PROBLEM: A DOMAIN WALL AT THE APEX OF A PARABOLIC STRIP

A narrow model permalloy strip is bent in its own plane along the parabola y = x²/(2R), with R = 100 nm. Its width is w = 20 nm and its thickness is d = 3 nm. The exchange stiffness A = 10⁻¹¹ J/m and the easy-tangential anisotropy constant K = 5 × 10⁴ J/m³ are assumed parameters of the model. The temperature is T₀ = 300 K.

The unit magnetization m depends on the arc length s alone. The magnetostatic energy is represented by local anisotropy: K(1 − m_T²) favours the tangent, and a hard axis normal to the strip keeps m in the plane of the parabola. The strip holds one head-to-head wall, with m along +T far to the left and along −T far to the right.

(a) Write the exchange energy density in the Frenet frame and identify the terms induced by curvature and torsion.
(b) Evaluate the effective Dzyaloshinskii–Moriya (DMI) constant and the anisotropy constant at the apex.
(c) Treat the wall as rigid, with the profile it has in a straight strip. Show that one sense of rotation is pinned at the apex, and find the depth of the well.
(d) A round wire with the same A and K, and no other anisotropy, is wound into a right-handed helix with curvature κ = 1/R and torsion τ = 1/ρ, where ρ = 50 nm. Find the tilt of m away from the tangent in the state of lowest energy among those with constant Frenet components.

SOLUTION

(a) Exchange in the moving frame

Let T, N and B = T × N be the tangent, normal and binormal, with N pointing to the concave side. A prime on a frame vector denotes d/ds, and the Frenet equations are

T′ = κN, N′ = −κT + τB, B′ = −τN.

All three have the form e′ = Ω × e with Ω = τT + κB. Write m = m_T T + m_N N + m_B B, and let m′ denote the vector whose components are the derivatives of m_T, m_N and m_B. Then dm/ds = m′ + Ω × m, and the exchange energy density is

A|dm/ds|² = A|m′|² + 2AΩ·(m × m′) + A[Ω² − (Ω·m)²].

Written out, the middle term is

2Aκ(m_T m_N′ − m_N m_T′) + 2Aτ(m_N m_B′ − m_B m_N′).

It is linear in the gradient and has the form of a DMI, with constants 2Aκ and 2Aτ. The last term contains no gradient. It is an anisotropy with its easy axis along Ω and strength A(κ² + τ²).

(b) Values at the apex

A plane curve has τ = 0. With u = x/R, the tangent makes the angle φ = arctan u with the x axis, and ds = R√(1 + u²) du. Hence

κ = dφ/ds = 1/[R(1 + u²)^(3/2)],

which is largest at the apex, where κ₀ = 1/R. There

2Aκ₀ = 2.00 × 10⁻⁴ J/m²,
Aκ₀² = 1000 J/m³.

The second value is 0.0200 of K. For m in the plane, m_B = 0 and the induced anisotropy contributes Aκ², whatever the direction of m. The DMI term is therefore the one that acts on the wall.

(c) The pinned wall

Set m = cos θ T + sin θ N. The energy per unit length, divided by the cross-section S = wd, is

Aθ′² + 2Aκθ′ + Aκ² + K sin²θ.

For κ = 0 the wall follows from completing the square. With C = +1 or −1 for the two senses of rotation,

Aθ′² + K sin²θ = (√A θ′ − √K sin θ)² + 2√(AK) θ′ sin θ.

The last term integrates to 4√(AK) between θ = 0 and θ = Cπ. The square vanishes for

θ = 2C arctan exp[(s − q)/δ], δ = √(A/K) = 14.1 nm,

where q is the position of the wall centre. This profile has θ′ = (C/δ) sech[(s − q)/δ].

Now keep this profile in the curved strip. The term Aκ² does not depend on q, so the part of the energy that does is

U(q) = (2ACS/δ) ∫ κ(s) sech[(s − q)/δ] ds,

taken over the whole strip. It tends to zero far out on either arm, where κ → 0.

For C = −1, U is negative. Differentiating with respect to q, and using that κ is even in s, gives

U′(q) = −(2AS/δ) ∫₀^∞ κ′(s) {sech[(s − q)/δ] − sech[(s + q)/δ]} ds.

For s > 0 and q > 0 we have κ′ < 0, and the brace is positive because |s − q| < s + q. So U′ > 0 for q > 0, and by symmetry U′ < 0 for q < 0. The apex is the single minimum. At the wall centre θ = −π/2, so m = −N: the magnetization there points to the convex side. For C = +1 the sign of U is reversed and the apex repels the wall.

To evaluate the depth, use κ ds = du/(1 + u²) and s = Rσ(u), where

σ(u) = ½[u√(1 + u²) + arsinh u].

The depth of the well is then

ΔU = −U(0) = (2AS/δ) J, J = ∫ sech[Rσ(u)/δ]/(1 + u²) du,

with u running from −∞ to ∞. With R/δ = 7.07 the integral is J = 0.419. The prefactor, with S = 60.0 nm², is 2AS/δ = 8.49 × 10⁻²⁰ J. Therefore

ΔU = 3.55 × 10⁻²⁰ J = 222 meV = 8.58 k_BT₀.

An upper bound follows from κ ≤ 1/R and ∫ sech v dv = π:

ΔU < 2πAS/R = 235 meV.

Moving the wall from the apex to q = R raises its energy by U(R) − U(0) = 121 meV.

How does the energy of the rigid wall change with its distance from the apex? The plot shows U(q) for both senses of rotation, with R = 100 nm, S = 60.0 nm², A = 10⁻¹¹ J/m and δ = 14.1 nm held fixed. For C = −1 the curve is a well centred on the apex, for C = +1 it is a barrier of the same size, and both approach zero along the arms.

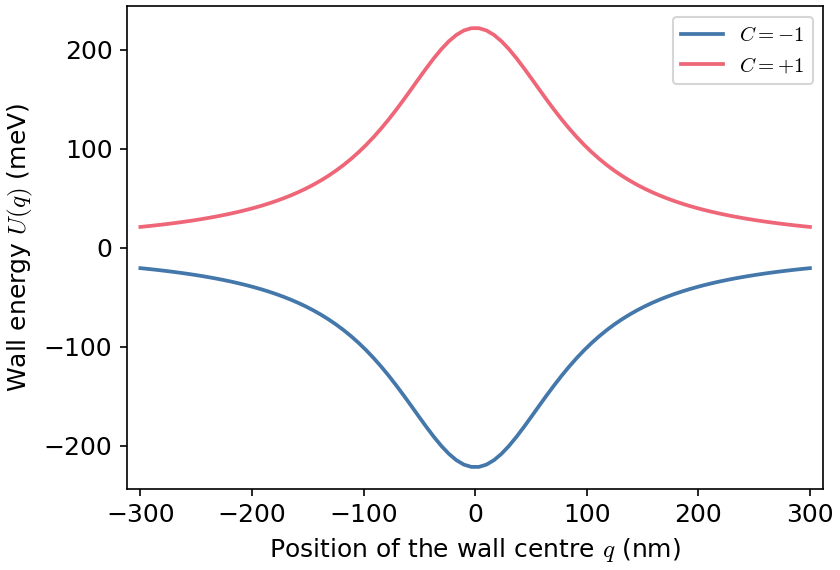

(d) The helix

Constant components have m′ = 0, so the DMI terms vanish. The energy density is

K(1 − m_T²) + A(κ² + τ²) − A(τm_T + κm_B)².

If m_N ≠ 0 and m_T, m_B are not both zero, setting m_N to zero and scaling m_T and m_B up to unit length enlarges the sum of squares that is subtracted, or leaves it at zero. If both are zero, nothing is subtracted. The minimum therefore lies in the T–B plane. Put m = cos ψ T + sin ψ B and l² = A/K, so that l = δ. Up to a constant, the energy density is

−(K/2)[(1 + τ²l² − κ²l²) cos 2ψ + 2κτl² sin 2ψ].

Setting its derivative to zero gives

tan 2ψ = 2κτl²/(1 + τ²l² − κ²l²).

The denominator is 1.06 and the numerator is 0.0800. Both are positive, so the minimum is the root with 0 < 2ψ < π/2:

ψ = 2.16°.

The magnetization tilts from the tangent toward +B. Reversing the handedness of the helix changes the sign of τ and hence of ψ. For τ = 0 the same formula gives ψ = 0 when κl < 1.